Dear colleague,

The uniform trace formula at a tangent bifurcation is built from the actions and stabilities of the two orbits that are born there. So little input suffices because of one assumption: in the coordinate that turns the action into a cubic, the amplitude under the trace integral is taken to be a linear function. I shall show you where this enters, derive the first term that appears when it is dropped, and evaluate that term for kicked cesium atoms. The part of the rotor's trace that contains the two orbits is a Bessel function, so we can compare both the formula and its correction with the quantity they approximate.

Here is the model. Independent atoms of mass m move along an axis X without dissipation and are kicked instantaneously, at intervals T, by a standing light wave of wavelength λ. The potential has wave number G = 4π/λ, and each kick multiplies the wave function by exp(−iφ cos GX). I use the scaled position x = GX and the scaled momentum p, which is GT times the velocity. If ħ₀ is the reduced Planck constant in laboratory units, then [x, p] = iħ, and the scaled Planck constant and the kick strength are

ħ = ħ₀G²T/m,   K = ħφ.   (1)

One period, a kick followed by free flight, is described by U = exp(−ip²/2ħ) exp(−iK cos x/ħ). The classical map takes p to p + K sin x and then advances x by the new p.

Take wave functions of period 2π in x, so that p = nħ with integer n, and choose T so that ħ = 2π/N with N even. The free-flight factor exp(−iπn²/N) then repeats after N steps in n, while the matrix elements of the kick depend on differences of n. Hence U acts within the N-dimensional space of states whose momentum amplitudes have period N. This is the quantum map on a torus, with x and p both taken modulo 2π. Its trace is the sum over all integers ℓ of

Θ(ℓ) = Σ ⟨n + ℓN|U|n⟩,   n = 0, …, N − 1,

where the term ℓ collects the transitions in which p gains 2πℓ. Our bifurcation belongs to ℓ = 1.

Each matrix element in Θ(1) is the free-flight factor times the same Fourier coefficient of the kick. The free-flight factors add up to the Gauss sum √N exp(−iπ/4). In the Fourier coefficient put x = π/2 + y and κ = K/2π, so that φ = Nκ. Then

Θ(1) = exp(−iπ/4) (−i)^N √N J,

J = (1/2π) ∫ exp[iNf(y)] dy,   f(y) = κ sin y − y,   (2)

with y running from −π to π. This is Bessel's integral, and J is the Bessel function of order N and argument Nκ. It also has a direct meaning for your atoms: P = J² = |Θ(1)|²/N is the probability that one kick takes an atom from momentum level n to level n + N.

The action in (2) is S = 2πf, since S/ħ = Nf; a constant part has gone into the prefactor. It is stationary where K sin x = 2π, which is the condition for a fixed point of the torus map with p = 0 and a gain of 2π per kick. For κ > 1 there are two such orbits, at y = ±β with cos β = 1/κ. Write t = tan β = √(κ² − 1). Their actions are ±ΔS, where half the action difference is

ΔS = 2π(t − β).   (3)

The stability matrix M of the map has Tr M = 2 + K cos x = 2 + S″(y), which equals 2 ∓ 2πt at y = ±β. The orbit at −β is unstable, and the one at +β is stable as long as t < 2/π. Stationary phase, applied to each orbit separately, gives each a contribution to Θ(1) of modulus |Tr M − 2|^(−1/2) = (2πt)^(−1/2). This is independent of ħ, and it diverges at K = 2π, where t vanishes and the orbits merge.

The uniform formula treats the two together. Introduce a new coordinate q through the normal form S = S₀ − εq − aq³. With S₀ = 0, and with the scale of q fixed by a = 2π/3 and ε = −2πζ, this reads

f(y) = ζq − q³/3.   (4)

The stationary points of the right side are q = ±√ζ, with values ±(2/3)ζ^(3/2). They must be the images of the two orbits, which fixes ζ and with it the variable z that will appear in the Airy functions:

(2/3)ζ^(3/2) = t − β,   z = N^(2/3) ζ = (3ΔS/2ħ)^(2/3).   (5)

To remove the end points of the integral, attach to its interval two vertical half-lines from y = ±π down to ±π − i∞. The integrand decays along them, and their contributions cancel because it has period 2π. By the theorem of Chester, Friedman and Ursell, the change of variable (4) is analytic and invertible near the pair of orbits for κ in an interval around 1. Taking q along the contour of the Airy integral then yields an expansion in 1/N that is asymptotic, uniformly on that interval. In this sense

J = (1/2π) ∫ g(q) exp[iN(ζq − q³/3)] dq,   g = dy/dq.   (6)

No term of the action has been discarded here. Everything by which κ sin y − y differs from a cubic now sits in the amplitude g.

Let g₊ and g₋ be the values of g at q = ±√ζ. Draw the straight line through these two values and call the rest (ζ − q²)r(q):

g(q) = c₀ + c₁q + (ζ − q²)r(q),

c₀ = (g₊ + g₋)/2,   c₁ = (g₊ − g₋)/(2√ζ).   (7)

The function r is analytic, because the rest vanishes at both zeros of ζ − q². The assumption is r = 0, and this is the place where it enters.

Two integrals remain. With g replaced by 1, the right side of (6) is N^(−1/3) Ai(−z), by the definition of the Airy function. Differentiating this with respect to ζ shows that with g replaced by q it is iN^(−2/3) Ai′(−z), the prime denoting the derivative with respect to the argument. The uniform formula is therefore

Jᵤ = c₀N^(−1/3) Ai(−z) + ic₁N^(−2/3) Ai′(−z).   (8)

Differentiating (4) twice at an orbit gives g² = 4π√ζ/|Tr M − 2| there. Thus (8) contains the actions and the stabilities and no further information. The Ai term carries the sum of the two orbit amplitudes, and the Ai′ term carries their difference.

For our rotor f is odd, so y is an odd function of q and g is even. The two amplitudes are equal, and

c₁ = 0,   c₀ = (4ζ/t²)^(1/4).   (9)

Three limits show what (8) does. For large positive z, Ai(−z) tends to π^(−1/2) z^(−1/4) cos[(2/3)z^(3/2) − π/4], and

√N Jᵤ → 2(2πt)^(−1/2) cos(ΔS/ħ − π/4),   (10)

which is the sum of the two separate orbit contributions. As κ approaches 1, t − β tends to t³/3, so that ζ tends to 2^(1/3)(κ − 1) and c₀ to 2^(1/3). The modulus of Θ(1) at the bifurcation is then 2^(1/3) Ai(0) N^(1/6). It is finite, and it is enhanced by the power ħ^(−1/6) over the contribution of an isolated orbit.

For κ < 1 the orbits are complex ghosts at y = ±iγ, with cosh γ = 1/κ. Put τ = tanh γ = √(1 − κ²). The formulas continue with t = iτ and √ζ = i√|ζ|, so that ζ and z are negative and (2/3)|ζ|^(3/2) = γ − τ. For large |z| the decaying form of Ai gives

√N Jᵤ → (2πτ)^(−1/2) exp[−N(γ − τ)],   (11)

the exponentially small contribution of the ghost at y = −iγ.

Now drop the assumption. The factor ζ − q² in front of r is the derivative of the cubic in the exponent. Multiplied by the exponential, it equals 1/(iN) times the derivative of that exponential. One integration by parts, with no boundary terms, turns the omitted piece into

J − Jᵤ = (i/N) (1/2π) ∫ r′(q) exp[iN(ζq − q³/3)] dq.   (12)

This is an integral of the form (6), with a new amplitude r′ and one more power of 1/N. We split the new amplitude in the same way, r′ = d₀ + d₁q + (ζ − q²)r₂(q). The part with r₂ acquires a further factor i/N by another integration by parts. The linear part gives the first correction,

δJ = id₀N^(−4/3) Ai(−z) − d₁N^(−5/3) Ai′(−z).   (13)

Since g is even, r is even and r′ is odd. Hence d₀ = 0 and d₁ = r′(√ζ)/√ζ. The correction is an Ai′ term: the symmetry that removed Ai′ from (8) does not remove it from the trace.

To find d₁, write s = √ζ and take all functions at the orbit q = s. Differentiating (7) once and twice gives g′ = −2sr and g″ = −2r − 4sr′. Eliminating r, we obtain

d₁ = −(sg″ − g′)/(4s³).   (14)

The derivatives of g follow from (4). At y = β the first four derivatives of f are 0, −t, −1 and t. At q = s those of the cubic are 0, −2s, −2 and 0. The chain rule, applied two, three and four times, gives

tg² = 2s,

g³ + 3tgg′ = 2,

tg⁴ − 6g²g′ − t(3g′² + 4gg″) = 0.

Solving these in turn,

g′/g = (2 − g³)/(6s),

g″/g = g²/4 + (5g⁶ − 8g³ − 4)/(48s²).

In the combination sg″ − g′ the terms with g³ in these two ratios cancel. What remains contains g² = 2s/t and g⁶ = 8s³/t³. With g = c₀ at the orbit, and with the definition d₁ = −c₀b, the result is

Jᵤ + δJ = c₀[N^(−1/3) Ai(−z) + bN^(−5/3) Ai′(−z)],   (15)

b = [1/(8t) + 5/(24t³)]/√ζ − 5/(48ζ²).   (16)

On the ghost side the same continuation as before gives

b = [5/(24τ³) − 1/(8τ)]/√|ζ| − 5/(48ζ²).   (17)

The third and fourth derivatives of the action at the orbits went into b. These are the classical data that the assumption allowed us to do without.

The separate terms of (16) diverge at the bifurcation, so I shall obtain b there directly. At κ = 1, equation (4) is y − sin y = w³/6 with w = 2^(1/3)q. Inverting the power series gives

y = w + w³/60 + w⁵/1400 + w⁷/25200 + …,

g = c₀[1 + 2^(2/3)q²/20 + 2^(1/3)q⁴/140 + q⁶/900 + …].

With ζ = 0 we have r = −(g − c₀)/q², and therefore

r′ = −c₀[2^(1/3)q/70 + q³/225 + …].

The q² term of g has dropped out, because q² exp(−iNq³/3) is a total derivative. The first correction comes from the q⁴ term, and it is finite:

b = 2^(1/3)/70 = 0.0180   at K = 2π.   (18)

The same series supplies the following term. The q³ term of r′ means r₂ = c₀q/225 + …, and the second integration by parts turns this into the constant amplitude (i/N)²c₀/225. At the bifurcation, then,

J/Jᵤ − 1 = η₁ + η₂ + …,

η₁ = [2^(1/3) Ai′(0)/(70 Ai(0))] N^(−4/3) = −0.01312 N^(−4/3),

η₂ = −1/(225N²).   (19)

The assumption thus overestimates the trace at the bifurcation by a fraction that scales as ħ^(4/3), and the next term scales as ħ².

There is a second way to read (15). To first order in b, the bracket is N^(−1/3) times a single Airy function with argument −N^(2/3)(ζ − b/N²). The correction therefore displaces the Airy pattern by b/N² in ζ. From (5), dκ/dζ = κ√ζ/t = κc₀²/2, so the displacement in kick strength is

δK/K = c₀²b/(2N²).   (20)

At the bifurcation this is 1/(70N²), or δK = ħ²/(140π). If you locate the bifurcation as the kick strength at which the Airy argument vanishes, you will find it above 2π by this amount. Far out on the side of the real orbits, the same displacement lowers the phase of the cosine in (10) by b√ζ/N, which is of first order in ħ.

Now for the size. I take cesium atoms of mass 132.9 amu, with an assumed wavelength of 850 nm and an assumed N = 8; the numbers that follow are those of this model. Then ħ = 0.785, and (1) requires a kick period of 7.52 μs. The bifurcation lies at a kick phase φ = 8 rad. There Jᵤ = 0.22365, while the Bessel function is J = 0.22345. The modulus of Θ(1) is 0.632.

The table crosses the bifurcation at this N. The fifth column is the relative error that the assumption causes, found from the Bessel function. The last column is the first correction, found from (15) with (16), (17) or (18).

κ | z | b | Jᵤ | J/Jᵤ − 1 in % | δJ/Jᵤ in %
0.6 | −2.34 | 0.0236 | 0.0141 | −0.247 | −0.240
0.8 | −1.08 | 0.0205 | 0.0812 | −0.162 | −0.154
1 | 0 | 0.0180 | 0.224 | −0.0888 | −0.0820
1.2 | 0.954 | 0.0160 | 0.324 | −0.0127 | −0.00640
1.4 | 1.82 | 0.0143 | 0.194 | 0.135 | 0.141

In every row the error is below half a percent. In all rows except κ = 1.2, the first correction reproduces it to better than one part in seven. That row lies close to the first maximum of Ai(−z), at z = 1.02, where Ai′ vanishes. The first correction passes through zero there and changes sign, and in that row it is comparable to the remainder left by (15).

The error J − Jᵤ changes sign near each extremum of Jᵤ and is largest near its zeros, as befits an Ai′ term. The figure shows this for N = 8, with Jᵤ from (8) plotted against κ together with the error and the first correction δJ, these two multiplied by 1000. You can see δJ follow the error from the ghost side, through the bifurcation, into the oscillations of the two real orbits.

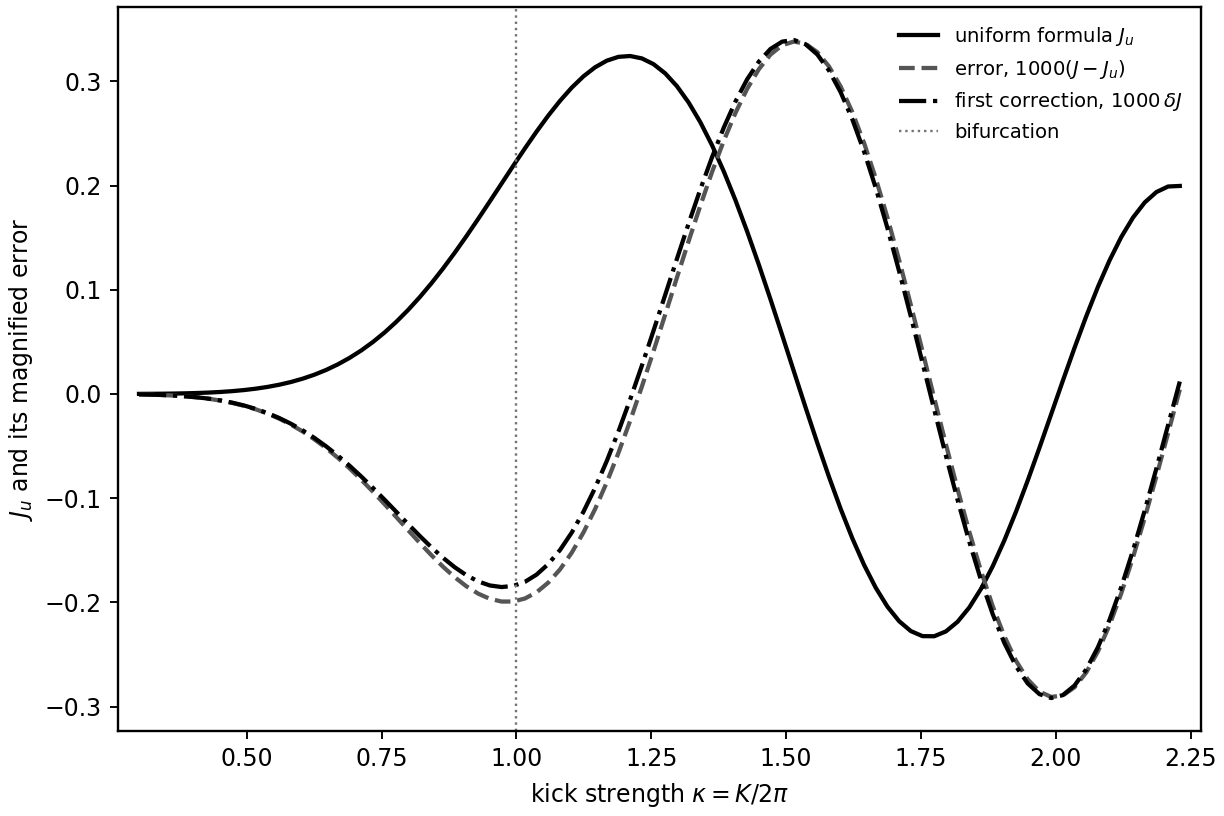

To see the dependence on ħ, keep the wavelength and K = 2π fixed and change the kick period, which by (1) is proportional to 1/N.

N | T in μs | J/Jᵤ − 1 in % | η₁ in % | η₁ + η₂ in %
4 | 15.0 | −0.233 | −0.207 | −0.234
8 | 7.52 | −0.0888 | −0.0820 | −0.0890
16 | 3.76 | −0.0343 | −0.0325 | −0.0343
32 | 1.88 | −0.0133 | −0.0129 | −0.0133

In each row the two terms of (19) together account for the error to within two percent of its value.

The displacement (20) can be checked at the first zero of J above the bifurcation, where the population of level n + N vanishes. A factor multiplying Ai cannot move this zero, so it isolates the Ai′ term. Formula (8) puts it at z = 2.338, which for N = 8 means K = 9.60024. Equation (20) predicts an upward shift of 0.00133. The Bessel function has its zero at K = 9.60157, a shift of 0.00133.

These figures tell you what a measurement of the correction would require. At the bifurcation, with N = 8, the transfer probability is P = 0.0499, and the first correction lowers it by the fraction 2|η₁|, which is 0.164 %. If A independent atoms each receive one kick, the binomial law gives the counted population a relative standard deviation √[(1 − P)/(AP)]. This equals 2|η₁| for A = 7.1 × 10⁶ atoms. The kick strength must also be known to better than the displacement of the pattern, which at the bifurcation is δK/K = 2.2 × 10⁻⁴.

All of this rests on independent atoms, instantaneous kicks, no dissipation and ħ = 2π/N with N even, and it concerns the ℓ = 1 part of the one-kick trace, expanded in 1/N. The vanishing of c₁ and d₀ rests in addition on the oddness of f. For a kick potential without that symmetry, (8) and (13) keep both of their terms, and a nonzero d₀ gives a correction of relative order ħ, a quarter cycle out of phase with the leading Ai term. For the sinusoidal kick the first correction at the bifurcation is of relative order ħ^(4/3), and in our cesium model it lowers the modulus of Θ(1) by 0.0820 %.

With best wishes